# Nonlinear $n{:}1$ resonances of symplectic integrators

## 1. Premises

One coordinate $x$, with mass $m$ and velocity $v$, moves in the potential

$$V(x)=m\left(\tfrac12\omega^2x^2+\tfrac13ax^3+\tfrac14bx^4\right),\qquad \omega>0 .$$

The acceleration is $-\omega^2x+f(x)$, with $f(x)=-ax^2-bx^3$. The harmonic period is $T=2\pi/\omega$.

The equilibrium $x=v=0$ is called *stable* if, for every neighbourhood of it, all orbits that start close enough stay in that neighbourhood for all later times. The differential equation conserves the energy, which has a strict local minimum there, so its equilibrium is stable. Any instability found below is therefore made by the integrator.

Two integrators are treated, each with a constant step, no thermostat and no rounding error.

- **Verlet, step $h$.** Add $\tfrac h2[-\omega^2x+f(x)]$ to $v$. Add $hv$ to $x$. Repeat the first operation at the new position.
- **Impulse method, outer step $\Delta$.** Add $\tfrac\Delta2f(x)$ to $v$. Follow the harmonic motion in closed form for a time $\Delta$. Repeat the first operation at the new position. The whole linear force is thus the fast force, and $f$ is the slow one.

Notation: $k$ counts steps, a prime marks the value one step later, and a bar marks the complex conjugate. $O_p$ is an analytic remainder of order $p$ or higher in the distance from equilibrium.

## 2. One recurrence for both methods

Both steps are symmetric, so reversing the sign of the step gives the inverse map. One step forward and one step back from $(x_k,v_k)$ give

$$\text{Verlet:}\quad x_{k\pm1}=x_k\pm hv_k+\tfrac12h^2\left[-\omega^2x_k+f(x_k)\right],$$

$$\text{impulse:}\quad x_{k\pm1}=x_k\cos\omega\Delta+\frac{\sin\omega\Delta}{\omega}\left[\pm v_k+\tfrac12\Delta f(x_k)\right].$$

Adding the two signs eliminates $v_k$. In both cases

$$x_{k+1}=2x_k\cos\theta-x_{k-1}-Ax_k^2-Bx_k^3,\qquad A=\kappa a,\quad B=\kappa b. \tag{1}$$

For Verlet $\cos\theta=1-h^2\omega^2/2$, which is $\sin(\theta/2)=h\omega/2$. Hence

$$\text{Verlet:}\quad\theta=2\arcsin\frac{h\omega}{2},\quad\kappa=h^2;\qquad\text{impulse:}\quad\theta=\omega\Delta,\quad\kappa=\frac{\Delta\sin\theta}{\omega}. \tag{2}$$

Assume $0<\theta<\pi$ from here on, that is $0<h\omega<2$ or $0<\Delta<T/2$. Then $\kappa>0$.

At fixed $x_k$, the position $x_{k-1}$ is a linear function of $v_k$ with constant nonzero slope. So $(x_{k-1},x_k)$ can replace $(x_k,v_k)$ as coordinates, and stability means the same in both. The map $(x_{k-1},x_k)\mapsto(x_k,x_{k+1})$ has Jacobian determinant 1. It preserves area, which in a plane is the same as being symplectic.

## 3. Rotation and resonant steps

Put $\lambda=e^{i\theta}$ and define

$$z_k=\frac{\lambda x_k-x_{k-1}}{2i\sin\theta},\qquad\text{so that}\qquad x_k=z_k+\bar z_k. \tag{3}$$

Insert (1) into $z_{k+1}$ and use $2\cos\theta=\lambda+\bar\lambda$:

$$\lambda x_{k+1}-x_k=\lambda\left(\lambda x_k-x_{k-1}-Ax_k^2-Bx_k^3\right).$$

Division by $2i\sin\theta$ gives the map in complex form,

$$z'=\lambda\left[z+i\alpha(z+\bar z)^2+i\beta(z+\bar z)^3\right],\qquad\alpha=\frac{A}{2\sin\theta},\quad\beta=\frac{B}{2\sin\theta}. \tag{4}$$

The linear part is a rotation through $\theta$. It conserves $\lvert z\rvert$, and the displacement oscillates with amplitude $2\lvert z\rvert$.

An *$n{:}1$ resonance* is a step size at which $n$ steps make one full turn: $\theta=2\pi/n$, with $n\ge3$. By (2) this happens at

$$h\omega=2\sin\frac\pi n\quad\text{(Verlet)},\qquad\Delta=\frac Tn\quad\text{(impulse)}. \tag{5}$$

For $n=3$ these are $h\omega=\sqrt3$ and $\Delta=T/3$. For $n=4$ they are $h\omega=\sqrt2$ and $\Delta=T/4$. All lie inside the range of linear stability, so the nonlinear terms decide.

## 4. Birkhoff normal form

### Which terms can be removed

Substitute $z=w+Cw^\mu\bar w^\nu$, with $\mu+\nu\ge2$, into a map whose linear part is $\lambda z$. Terms of lower degree and the other terms of the same degree are unchanged. The coefficient of $w^\mu\bar w^\nu$ changes by $C(\lambda-\lambda^{\mu-\nu})$. A suitable $C$ therefore removes this monomial unless

$$\lambda^{\mu-\nu-1}=1. \tag{6}$$

Monomials that satisfy (6) are called resonant. Those with $\mu=\nu+1$ are resonant for every $\theta$, and the lowest of them is $w^2\bar w$, of degree 3. At $\theta=2\pi/n$ the lowest additional one is $\bar w^{\,n-1}$. Its degree is below 3 for $n=3$, equal to 3 for $n=4$, and above 3 for $n\ge5$. This separates three cases.

Each substitution is invertible near the origin and so preserves stability or instability.

### Quadratic order

Let $\theta\ne2\pi/3$. Set

$$z=w+P(w,\bar w),\qquad P=pw^2+qw\bar w+r\bar w^2,\qquad\xi=w+\bar w,$$

and require $w'=\lambda w+O_3$. The quadratic terms of (4) then read

$$P(\lambda w,\bar\lambda\bar w)=\lambda P(w,\bar w)+i\lambda\alpha\xi^2 .$$

Comparing the three monomials gives

$$p(\lambda-1)=i\alpha,\qquad q(\bar\lambda-1)=2i\alpha,\qquad r(\bar\lambda^3-1)=i\alpha. \tag{7}$$

Use $i/(e^{i\gamma}-1)=\tfrac12[\cot(\gamma/2)-i]$ and abbreviate $c_1=\cot(\theta/2)$, $c_3=\cot(3\theta/2)$:

$$p=\tfrac12\alpha(c_1-i),\qquad q=-\alpha(c_1+i),\qquad r=-\tfrac12\alpha(c_3+i).$$

The displacement becomes $x=\xi+\chi$, where

$$\chi=P+\bar P=\tfrac12\alpha(c_1-c_3)(w^2+\bar w^2)-2\alpha c_1w\bar w .$$

### Cubic order

Since $w'=\lambda w+O_3$, we have $P(w',\bar w')=P(\lambda w,\bar\lambda\bar w)+O_4$. So $P$ on the left of (4) adds no cubic term. On the right, $\alpha x^2+\beta x^3$ has the cubic part $2\alpha\xi\chi+\beta\xi^3$. Thus

$$w'=\lambda\left[w+i\left(2\alpha\xi\chi+\beta\xi^3\right)\right]+O_4 .$$

By (6), $w^3$ and $w\bar w^2$ can be removed, because $\lambda^2\ne1$. Remove them and keep the name $w$.

In $2\alpha\xi\chi+\beta\xi^3$ the coefficient of $w^2\bar w$ is $\alpha^2(c_1-c_3)-4\alpha^2c_1+3\beta$. That of $\bar w^3$ is $\alpha^2(c_1-c_3)+\beta$. The result is

$$w'=\lambda\left[w+i\tau\lvert w\rvert^2w+i\rho\,\bar w^3\right]+O_4, \tag{8}$$

$$\tau=3\beta-\alpha^2(3c_1+c_3),\qquad\rho=\beta+\alpha^2(c_1-c_3). \tag{9}$$

If also $\theta\ne\pi/2$, then $\lambda^4\ne1$ and the $\rho$ term can be removed too. What remains is

$$w'=w\,e^{i(\theta+\tau\lvert w\rvert^2)}+O_4 .$$

So $\tau$, the *twist*, is the change of rotation angle per unit $\lvert w\rvert^2$. The number $\rho$ is the *resonant coefficient* of the 4:1 resonance.

For small steps $\theta\to h\omega$, $\kappa\to h^2$, $c_1\to2/\theta$ and $c_3\to2/(3\theta)$, with $\Delta$ in place of $h$ for the impulse method. The frequency shift $\tau\lvert w\rvert^2/h$ then tends to a limit that is independent of the method:

$$\delta\omega=\left(\frac{3b}{2\omega}-\frac{5a^2}{3\omega^3}\right)\lvert w\rvert^2 .$$

## 5. A test for instability

**Lemma.** Let $L(w)$ be a real function with $\lvert L\rvert\le\lvert w\rvert^n$ that takes positive values arbitrarily near $w=0$. Suppose that there are positive constants $C$, $d$ and $R$ with

$$L(w')-L(w)\ge C\lvert w\rvert^d\qquad\text{for }\lvert w\rvert\le R .$$

Then the origin is unstable.

**Proof.** Start at a point with $L=L_0>0$. While the orbit is in the disc $\lvert w\rvert\le R$, $L$ does not decrease, so $\lvert w\rvert\ge L_0^{1/n}$. Each step then adds at least $CL_0^{d/n}$ to $L$. But $L\le R^n$ in the disc, so the orbit leaves it after finitely many steps. The radius $R$ does not depend on how close to the origin the orbit starts. ∎

## 6. The 3:1 resonance

At $\theta=2\pi/3$ we have $\lambda^3=1$. For $a\ne0$ the last equation of (7) has no solution. Keep $p$ and $q$ and set $r=0$. The term in $\bar w^2$ survives:

$$w'=\lambda\left(w+i\alpha\bar w^2\right)+O_3. \tag{10}$$

From (2) and (4), $\alpha=\sqrt3\,a/\omega^2$ for Verlet and $\alpha=\pi a/(3\omega^2)$ for the impulse method.

Cube (10). The rotation drops out:

$$w'^3=w^3+3i\alpha\lvert w\rvert^4+O_5 .$$

Take $L=\operatorname{sgn}(\alpha)\operatorname{Im}w^3$. Its increment is $3\lvert\alpha\rvert\lvert w\rvert^4+O_5$, which is at least $\tfrac32\lvert\alpha\rvert\lvert w\rvert^4$ in a small enough disc. The lemma applies.

**At the 3:1 resonance the equilibrium is unstable for every $a\ne0$, whatever the value of $b$.**

### Rate of growth

Pass to the rotating frame, $w_k=\lambda^kW_k$, and write $W=\lvert w\rvert e^{i\psi}$. Equation (10) becomes $W'=W+i\alpha\bar W^2+O_3$.

After scaling $W$ by its initial size $\varepsilon$, this is an Euler step of length $\varepsilon$, with a local error $O(\varepsilon^2)$, for the flow $dW/dk=i\alpha\bar W^2$. By the convergence theorem for Euler's method, the map follows the flow with relative error $O(\varepsilon)$ over $O(1/\varepsilon)$ steps, as long as the scaled solution stays bounded. In polar form the flow is

$$\frac{d\lvert w\rvert}{dk}=\alpha\lvert w\rvert^2\sin3\psi,\qquad\frac{d\psi}{dk}=\alpha\lvert w\rvert\cos3\psi .$$

On the three rays with $\sin3\psi=\operatorname{sgn}\alpha$ the phase is fixed and the amplitude grows. Integration gives the amplitude and the number of steps $N_3$ in which it doubles:

$$\lvert w_k\rvert=\frac{\lvert w_0\rvert}{1-k\lvert\alpha\rvert\lvert w_0\rvert},\qquad N_3=\frac{1}{2\lvert\alpha\rvert\lvert w_0\rvert}. \tag{11}$$

## 7. The 4:1 resonance: unstable case

At $\theta=\pi/2$ we have $\lambda=i$, $c_1=1$, $c_3=-1$, $\alpha=A/2$ and $\beta=B/2$. Both cubic terms of (8) survive, and (9) gives

$$\tau=\tfrac12(3B-A^2),\qquad\rho=\tfrac12(B+A^2). \tag{12}$$

Raise (8) to the fourth power:

$$w'^4=w^4+4i\left(\tau\lvert w\rvert^2w^4+\rho\lvert w\rvert^6\right)+O_7 .$$

With $\psi$ the phase in the rotating frame, $w^4=\lvert w\rvert^4e^{4i\psi}$. The imaginary part is

$$\operatorname{Im}w'^4-\operatorname{Im}w^4=4\lvert w\rvert^6(\rho+\tau\cos4\psi)+O_7 .$$

Let $\lvert\rho\rvert>\lvert\tau\rvert$. The bracket then has the sign of $\rho$ at every phase. The increment of $L=\operatorname{sgn}(\rho)\operatorname{Im}w^4$ is at least $2(\lvert\rho\rvert-\lvert\tau\rvert)\lvert w\rvert^6$ in a small enough disc. By the lemma, **the equilibrium is unstable if $\lvert\rho\rvert>\lvert\tau\rvert$.**

### Rate of growth

The scaled map is now an Euler step of length $\varepsilon^2$ with a local error $O(\varepsilon^3)$. It follows the flow $dW/dk=i\tau W\lvert W\rvert^2+i\rho\bar W^3$ with relative error $O(\varepsilon)$ over $O(1/\varepsilon^2)$ steps, again while the scaled solution stays bounded. In polar form,

$$\frac{d\lvert w\rvert}{dk}=\rho\lvert w\rvert^3\sin4\psi,\qquad\frac{d\psi}{dk}=\lvert w\rvert^2(\tau+\rho\cos4\psi). \tag{13}$$

The phase is fixed where $\cos4\psi=-\tau/\rho$. On four of these eight rays $\rho\sin4\psi=+\sigma$, with $\sigma=\sqrt{\rho^2-\tau^2}$, and the amplitude grows. Integration gives

$$\frac1{\lvert w_k\rvert^2}=\frac1{\lvert w_0\rvert^2}-2\sigma k,\qquad N_4=\frac{3}{8\sigma\lvert w_0\rvert^2}, \tag{14}$$

where $N_4$ is the number of steps in which the amplitude doubles.

## 8. Stability when the twist dominates

Two cases are treated together:

- $\theta=\pi/2$ and $\lvert\tau\rvert>\lvert\rho\rvert$;
- $\theta\ne\pi/2,\ 2\pi/3$ and $\tau\ne0$. Here the $\rho$ term has been removed, so read $\rho=0$ below.

**Step 1: a conserved quantity of the flow.** With $I=\lvert w\rvert^2$, the flow (13) is Hamiltonian:

$$\frac{d\psi}{dk}=\frac{\partial H}{\partial I},\qquad\frac{dI}{dk}=-\frac{\partial H}{\partial\psi},\qquad H=\tfrac12I^2(\tau+\rho\cos4\psi). \tag{15}$$

The bracket has no zero, so the level curves of $H$ are closed and surround the origin. Along each of them

$$\frac{\lvert w\rvert_{\max}}{\lvert w\rvert_{\min}}=\left(\frac{\lvert\tau\rvert+\lvert\rho\rvert}{\lvert\tau\rvert-\lvert\rho\rvert}\right)^{1/4}. \tag{16}$$

It remains to show that the remainder $O_4$ in (8) cannot carry the orbit away over arbitrarily many steps.

**Step 2: action and angle.** The action of a level curve is

$$J=\frac1{2\pi}\oint I\,d\psi=M\sqrt{2\lvert H\rvert},\qquad M=\frac1{2\pi}\int_0^{2\pi}\frac{d\psi}{\sqrt{\lvert\tau+\rho\cos4\psi\rvert}} .$$

Hence $H=\tfrac12\tau_eJ^2$, with $\tau_e=\operatorname{sgn}(\tau)/M^2\ne0$. The conjugate angle $\varphi$ advances by $\tau_eJ$ per unit of $k$.

**Step 3: the map in these variables.** Up to $O_4$, the map (8) is the flow over one unit of $k$ followed by the rotation through $\theta$. The rotation adds $\theta$ to $\varphi$. For $\rho=0$ this holds because $\varphi$ is the polar angle. For $\theta=\pi/2$ it holds because the four quadrants of a level curve are congruent. Put $J=\varepsilon^2j$ with $1\le j\le2$:

$$\varphi'=\varphi+\theta+\varepsilon^2\tau_ej+O(\varepsilon^3),\qquad j'=j+O(\varepsilon^3). \tag{17}$$

**Step 4: invariant curves.** Moser's twist theorem, in its small-twist form, gives a closed invariant curve around this annulus under two conditions.

1. The remainders are analytic and, together with their derivatives, sufficiently small compared with the twist $\varepsilon^2\lvert\tau_e\rvert$. In (17) the ratio is $O(\varepsilon)$, so this holds for small $\varepsilon$.
2. Every closed curve around the annulus meets its image. In the coordinates $(x_{k-1},x_k)$ the curve and its image enclose the origin and equal areas, so neither lies strictly inside the other and they meet. Meeting does not depend on the coordinates, so the substitutions of Section 4 need not preserve area.

Invariant curves therefore surround the origin at arbitrarily small distances. The map sends the interior of each into itself. **The equilibrium is stable in both cases.**

The argument also covers $\theta=2\pi/3$ with $a=0$. There is then no quadratic term to remove, and $\tau=3\beta$ is nonzero for $b\ne0$.

## 9. The 4:1 criterion in terms of the potential

From (12), $\rho+\tau=2B$ and $\rho-\tau=A^2-B$. Their product is

$$\rho^2-\tau^2=2B(A^2-B)=2\kappa^2b\,(\kappa a^2-b). \tag{18}$$

The resonant coefficient exceeds the twist in magnitude if and only if $0<b<\kappa a^2$. At this resonance (2) gives $\kappa=2/\omega^2$ for Verlet and $\kappa=\pi/(2\omega^2)$ for the impulse method. For $a\ne0$ define

$$\eta=\frac{b\,\omega^2}{a^2}.$$

The unstable windows are

$$0<\eta<2\quad\text{(Verlet)},\qquad0<\eta<\frac\pi2\quad\text{(impulse)}. \tag{19}$$

**Check in real variables.** Put $x_0=X$ and $x_{-1}=Y$, and apply (1) four times with $\cos\theta=0$:

$$\begin{aligned}x_1&=-Y-AX^2-BX^3,\\x_2&=-X-AY^2-2(AX)^2Y+BY^3+O_4,\\x_3&=Y+2BX^3-2(AY)^2X+O_4,\\x_4&=X-2BY^3+2(AX)^2Y+O_4 .\end{aligned}$$

To cubic order, $x_3-Y=\partial G/\partial X$ and $x_4-X=-\partial G/\partial Y$, where

$$G=\tfrac12B(X^4+Y^4)-A^2X^2Y^2 .$$

This is $8H$ evaluated at $w=(X+iY)/2$. On the axes $G$ has the sign of $B$, and on the diagonals that of $B-A^2$. The signs are opposite for $0<B<A^2$, in agreement with (18).

## 10. Result

The premises are one degree of freedom, the integrators of Section 1 and $0<\theta<\pi$. The statements concern a sufficiently small neighbourhood of the equilibrium.

| Rotation angle | Verlet | Impulse | Unstable if | Stable if |
|---|---|---|---|---|
| $2\pi/3$ | $h\omega=\sqrt3$ | $\Delta=T/3$ | $a\ne0$ | $a=0$ and $b\ne0$ |
| $\pi/2$ | $h\omega=\sqrt2$ | $\Delta=T/4$ | $0<b<\kappa a^2$ | $b<0$ or $b>\kappa a^2$ |

At every other angle, including all resonances with $n\ge5$, the equilibrium is stable if $\tau\ne0$.

The cubic normal form leaves the borderline cases undecided. These are $b=0$ and $b=\kappa a^2$ at 4:1, and $\tau=0$ at the other angles.

## 11. Illustration: an Einstein oscillator for H in Pd

Model an interstitial H atom in a Pd contact layer as one coordinate in a rigid host, with $m$ = 1.008 amu. The three parameters of the well are assumed:

- $\hbar\omega$ = 70 meV;
- $ma$ = 1 eV/Å³;
- $mb$ = 1.5 eV/Å⁴.

All numbers below belong to this model and are not properties of the real material.

The period is $T$ = 59.1 fs. Linear stability requires $h$ below 18.8 fs, or $\Delta$ below 29.5 fs to stay in the range of Section 2. The anharmonicity ratio is $\eta$ = 1.77, which lies inside the Verlet window of (19) and outside the impulse window. The 4:1 resonance is therefore unstable for Verlet and stable for the impulse method.

The criterion (18) is plotted against $\eta$ as $\rho^2-\tau^2$ in units of $a^4/\omega^8$, with each method held at its own 4:1 step. The equilibrium is unstable where a curve is positive, from $\eta=0$ to $2$ for Verlet and to $\pi/2$ for the impulse method. At the model's value $\eta$ = 1.77 the Verlet curve is still above zero, while the impulse curve has already fallen below it.

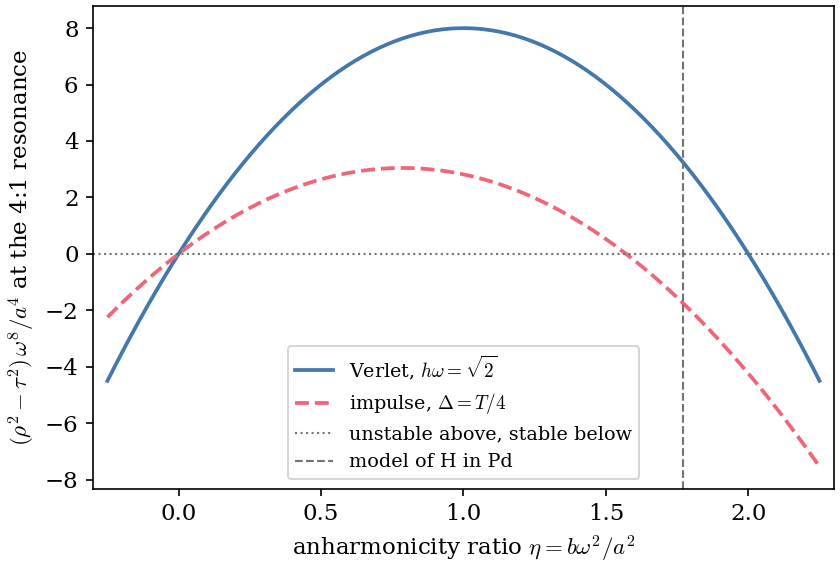

Equations (4), (5), (9) and (12) give:

| Method | $n$ | Step (fs) | Deciding coefficients | Equilibrium |
|---|---|---|---|---|
| Verlet | 3 | 16.3 | $\alpha$ = 1.47 Å⁻¹ | unstable |
| Verlet | 4 | 13.3 | $\tau$ = 2.38 Å⁻², $\rho$ = 2.70 Å⁻² | unstable |
| Verlet | 5 | 11.1 | $\tau$ = 1.33 Å⁻² | stable |
| Impulse | 3 | 19.7 | $\alpha$ = 0.886 Å⁻¹ | unstable |
| Impulse | 4 | 14.8 | $\tau$ = 2.11 Å⁻², $\rho$ = 1.88 Å⁻² | stable |
| Impulse | 5 | 11.8 | $\tau$ = 1.32 Å⁻² | stable |

Take the initial amplitude $\lvert z_0\rvert$ = 0.01 Å, which equals $\lvert w_0\rvert$ to leading order.

**3:1.** On a growing ray, (11) gives doubling after 34.1 Verlet steps (0.556 ps) or 56.4 impulse steps (1.11 ps).

For a direct comparison, start Verlet from $x_{-1}=0$ and $x_0=\sqrt3\,\lvert z_0\rvert$. By (3) the phase is $\pi/6$, which is a growing ray. Iterating (1) for 30 steps multiplies $\lvert z\rvert$ by 1.78. Equation (11) gives the factor 1.78, while the linearised map gives 1.

**4:1.** For Verlet, $\sigma$ = 1.29 Å⁻². On a growing ray, (14) gives doubling after 2910 steps (38.8 ps), and the growth continues out to a radius that does not depend on the initial amplitude. For the impulse method the twist dominates, and small orbits stay inside invariant curves. By (16), their largest and smallest amplitudes are in the ratio 2.05 to leading order.